\section*{Dopant dose collected by an advancing silicide}

\subsection*{Statement}

A planar silicide front consumes silicon from depth $0$ to depth $s$. The silicon contains $N(u)$ dopant atoms per unit volume at depth $u$. The dopant of the consumed silicon enters an interface layer of constant width $w$, and part of it leaks into the growing silicide. If the layer is empty at the start, its dose (atoms per unit area) is
\begin{equation}
Q(s)=\int_0^s N(u)\,e^{-\kappa(s-u)}\,du,\qquad \kappa=\frac{m}{w},\qquad Q(0)=0 .
\label{eq:general}
\end{equation}
The effective ratio is $m=rk$. Here $k$ is the dopant concentration in newly formed silicide divided by that in the interface layer, and $r$ is the silicide thickness formed per unit thickness of silicon consumed.

For uniformly doped silicon, $N(u)=N_0$, the dose is
\begin{equation}
Q(s)=\frac{N_0w}{m}\left(1-e^{-ms/w}\right).
\label{eq:uniform}
\end{equation}

\subsection*{Premises and conventions}

\begin{itemize}
\item Depth $s$ is the position of the silicon-side face of the interface layer, measured from its initial position. It increases into the silicon.
\item All dopant in the consumed silicon enters the layer. The profile ahead of the front keeps its initial form.
\item The layer is well mixed, so its concentration is $Q/w$.
\item Newly formed silicide takes up dopant at the concentration $kQ/w$. This dopant stays where it was incorporated.
\item The quantities $w$, $k$ and $r$ are positive constants, and $N(u)$ is non-negative, bounded and piecewise continuous.
\item $Q$ counts dopant atoms, whatever their charge state.
\end{itemize}

\subsection*{Smallest model: one layer, one uniform source}

Take epitaxial silicon uniformly doped with phosphorus and consumed by titanium silicide. Three quantities describe the model: the constant source density $N_0$, the dose $Q$ in the interface layer, and the dose $S$ left in the silicide. They obey
\begin{equation}
\frac{d}{ds}\begin{pmatrix}N_0\\Q\\S\end{pmatrix}
=A\begin{pmatrix}N_0\\Q\\S\end{pmatrix},\qquad
A=\begin{pmatrix}0&0&0\\1&-\kappa&0\\0&\kappa&0\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The second row is supply minus leakage, and the third row collects the leakage. Direct multiplication gives $A^3=-\kappa A^2$. The exponential series therefore closes:
\begin{equation}
e^{As}=\mathbf 1+sA+\frac{e^{-\kappa s}-1+\kappa s}{\kappa^2}\,A^2 .
\label{eq:exponential}
\end{equation}
The first column of $A$ is $(0,1,0)^T$ and that of $A^2$ is $(0,-\kappa,\kappa)^T$. Applied to the initial vector $(N_0,0,0)^T$, equation \eqref{eq:exponential} yields
\begin{equation}
Q(s)=\frac{N_0}{\kappa}\left(1-e^{-\kappa s}\right),\qquad
S(s)=N_0s-Q(s).
\label{eq:small}
\end{equation}
The first expression is \eqref{eq:uniform}. The second accounts for every atom in the consumed silicon.

\subsection*{Numbers for the smallest model}

The doping is set to 10²⁰ cm$^{-3}$. The assumed model parameters are a layer width $w$ of 1 nm, a concentration ratio $k$ of 0.1 and a thickness ratio $r$ of 1.1. They give an effective ratio $m$ of 0.110 and a memory length $1/\kappa=w/m$ of 9.09 nm. The doses below are results of this model.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ (nm) & $N_0s$ (cm$^{-2}$) & $Q$ (cm$^{-2}$) & $S$ (cm$^{-2}$) & $Q/(N_0s)$\\
\hline
5 & 5.00 × 10¹³ & 3.85 × 10¹³ & 1.15 × 10¹³ & 0.769\\
10 & 1.00 × 10¹⁴ & 6.06 × 10¹³ & 3.94 × 10¹³ & 0.606\\
20 & 2.00 × 10¹⁴ & 8.08 × 10¹³ & 1.19 × 10¹⁴ & 0.404\\
40 & 4.00 × 10¹⁴ & 8.98 × 10¹³ & 3.10 × 10¹⁴ & 0.224\\
\hline
\end{tabular}
\end{center}

The dose rises towards the limit $N_0w/m$, here 9.09 × 10¹³ cm$^{-2}$. A fraction $\varphi$ of this limit is reached at
\begin{equation}
s_\varphi=-\frac{w}{m}\ln(1-\varphi),\qquad 0<\varphi<1 .
\end{equation}
For $\varphi$ equal to 0.9, the depth is 20.9 nm.

The collected fraction can be written as
\begin{equation}
\frac{Q(s)}{N_0s}=\frac{1-e^{-\kappa s}}{\kappa s}=\int_0^1e^{-\kappa s t}\,dt .
\end{equation}
The integrand decreases with $s$ for every $t>0$. Deeper consumption thus increases the collected dose but lowers the collected fraction.

\subsection*{Proof of the general statement}

Let the front advance by $ds$. The layer receives $N(s)\,ds$ atoms per unit area. Silicide of thickness $r\,ds$ forms and takes up $(kQ/w)\,r\,ds$ atoms per unit area. The balance is
\begin{equation}
\frac{dQ}{ds}=N(s)-\frac{rk}{w}\,Q=N(s)-\kappa Q .
\label{eq:balance}
\end{equation}
The front velocity does not appear, because supply and leakage are both proportional to the advance. Multiplication by $e^{\kappa s}$ gives
\begin{equation}
\frac{d}{ds}\left(e^{\kappa s}Q\right)=e^{\kappa s}N(s).
\end{equation}
Integration from $0$ to $s$ with $Q(0)=0$, followed by division by $e^{\kappa s}$, gives \eqref{eq:general}. At a jump of $N$, the dose $Q$ is continuous and \eqref{eq:balance} holds on either side.

For $m\to0$ at fixed $w$ and $s$, the exponential tends to one and $Q$ tends to the full dose $\int_0^sN(u)\,du$.

\subsection*{Comparison of the smallest model with the general statement}

Setting $N(u)=N_0$ in \eqref{eq:general} gives
\begin{equation}
\int_0^sN_0e^{-\kappa(s-u)}\,du=\frac{N_0}{\kappa}\left(1-e^{-\kappa s}\right),
\end{equation}
which agrees with the matrix solution \eqref{eq:small} at every depth.

The smallest model also supplies the pieces of a stepped profile. A slab between depths $a$ and $b$ with constant density $N_j$ contributes, once it has been consumed,
\begin{equation}
Q_j(s)=\frac{N_j}{\kappa}\left(1-e^{-\kappa(b-a)}\right)e^{-\kappa(s-b)},\qquad s\ge b .
\label{eq:slab}
\end{equation}
The first two factors are the uniform result for a slab of thickness $b-a$. The last factor is the leakage during the further advance. Since \eqref{eq:balance} is linear, the contributions add, and their sum is the integral \eqref{eq:general} for the stepped profile.

As an example, let the doped epitaxial film be 20 nm thick and lie on undoped silicon. When the front reaches the bottom of the film, the layer holds 8.08 × 10¹³ cm$^{-2}$. When the front reaches 40 nm, the dose has fallen to 8.96 × 10¹² cm$^{-2}$. Consumption beyond the doped film therefore removes dopant from the interface layer.

The uniform solution also bounds the general one. If $N_{\min}\le N(u)\le N_{\max}$ for $0\le u\le s$, the positive weight in \eqref{eq:general} gives
\begin{equation}
\frac{N_{\min}}{\kappa}\left(1-e^{-\kappa s}\right)\le Q(s)\le
\frac{N_{\max}}{\kappa}\left(1-e^{-\kappa s}\right).
\end{equation}

\subsection*{Where the dopant in the silicide lies}

Let $z$ be the distance into the silicide from the place where its growth began, directed towards the silicon. The silicide at $z$ formed when the consumed depth was $z/r$. For uniform doping its dopant concentration is
\begin{equation}
C(z)=\frac{k}{w}\,Q\!\left(\frac zr\right)
=\frac{N_0}{r}\left(1-e^{-kz/w}\right),\qquad 0\le z\le rs .
\end{equation}
Its integral over the silicide is
\begin{equation}
\int_0^{rs}C(z)\,dz=N_0s-\frac{N_0w}{rk}\left(1-e^{-rks/w}\right)=S(s),
\end{equation}
which confirms the factor $r$ in $m=rk$. For large $z$ the concentration tends to $N_0/r$. Silicide of thickness $r\,ds$ then carries away $N_0\,ds$ atoms per unit area, equal to the supply.

\subsection*{Implanted profile}

Let the implanted profile be the Gaussian
\begin{equation}
N(u)=N_p\exp\!\left[-\frac{(u-R_p)^2}{2\sigma^2}\right],\qquad u\ge0,
\end{equation}
with $N_p$, $R_p$ and $\sigma$ positive. Completing the square in \eqref{eq:general} gives
\begin{equation}
\begin{split}
Q(s)={}&N_p\sigma\sqrt{\frac{\pi}{2}}\;
e^{-\kappa(s-R_p)+\kappa^2\sigma^2/2}\\
&\times\left[\operatorname{erf}\frac{s-R_p-\kappa\sigma^2}{\sqrt2\,\sigma}
+\operatorname{erf}\frac{R_p+\kappa\sigma^2}{\sqrt2\,\sigma}\right].
\end{split}
\label{eq:gauss}
\end{equation}

This dose has one maximum, and it lies beyond $R_p$. To prove this, differentiate \eqref{eq:balance} and multiply by $e^{\kappa s}$:
\begin{equation}
\frac{d}{ds}\left(e^{\kappa s}\frac{dQ}{ds}\right)=e^{\kappa s}\frac{dN}{ds}.
\end{equation}
At $s=0$ the slope $dQ/ds=N(0)$ is positive. Up to $R_p$ the right-hand side is non-negative, so the slope stays positive. Beyond $R_p$ the right-hand side is negative, so the slope has at most one zero. By \eqref{eq:gauss}, the positive dose $Q$ tends to zero as $s\to\infty$, so this zero exists. At its depth $s_*$ the balance gives
\begin{equation}
Q(s_*)=\frac{w}{m}\,N(s_*).
\end{equation}

For a peak density of 10²⁰ cm$^{-3}$, a peak depth of 20 nm and a standard deviation of 8 nm, with the same assumed $w$, $k$ and $r$, the maximum lies at 26.0 nm. The layer then holds 6.84 × 10¹³ cm$^{-2}$. In this model, stopping the front at the peak of the implant gives a smaller dose, 5.58 × 10¹³ cm$^{-2}$.

The balance at the maximum, $Q(s_*)=(w/m)N(s_*)$, appears as the crossing of the dose $Q(s)$ with the scaled implant profile $(w/m)N(s)$, both plotted against the consumed depth. The implant has $N_p$ = 10²⁰ cm$^{-3}$, $R_p$ = 20 nm and $\sigma$ = 8 nm, and the layer has $w$ = 1 nm, $k$ = 0.1 and $r$ = 1.1. The dose rises as long as it lies below the scaled profile, which carries its maximum beyond $R_p$, and falls once it lies above.

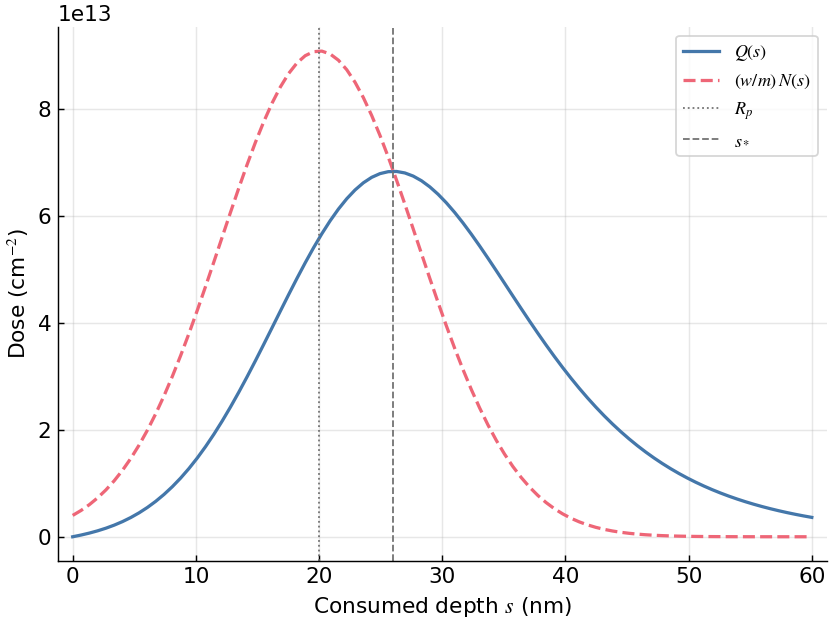

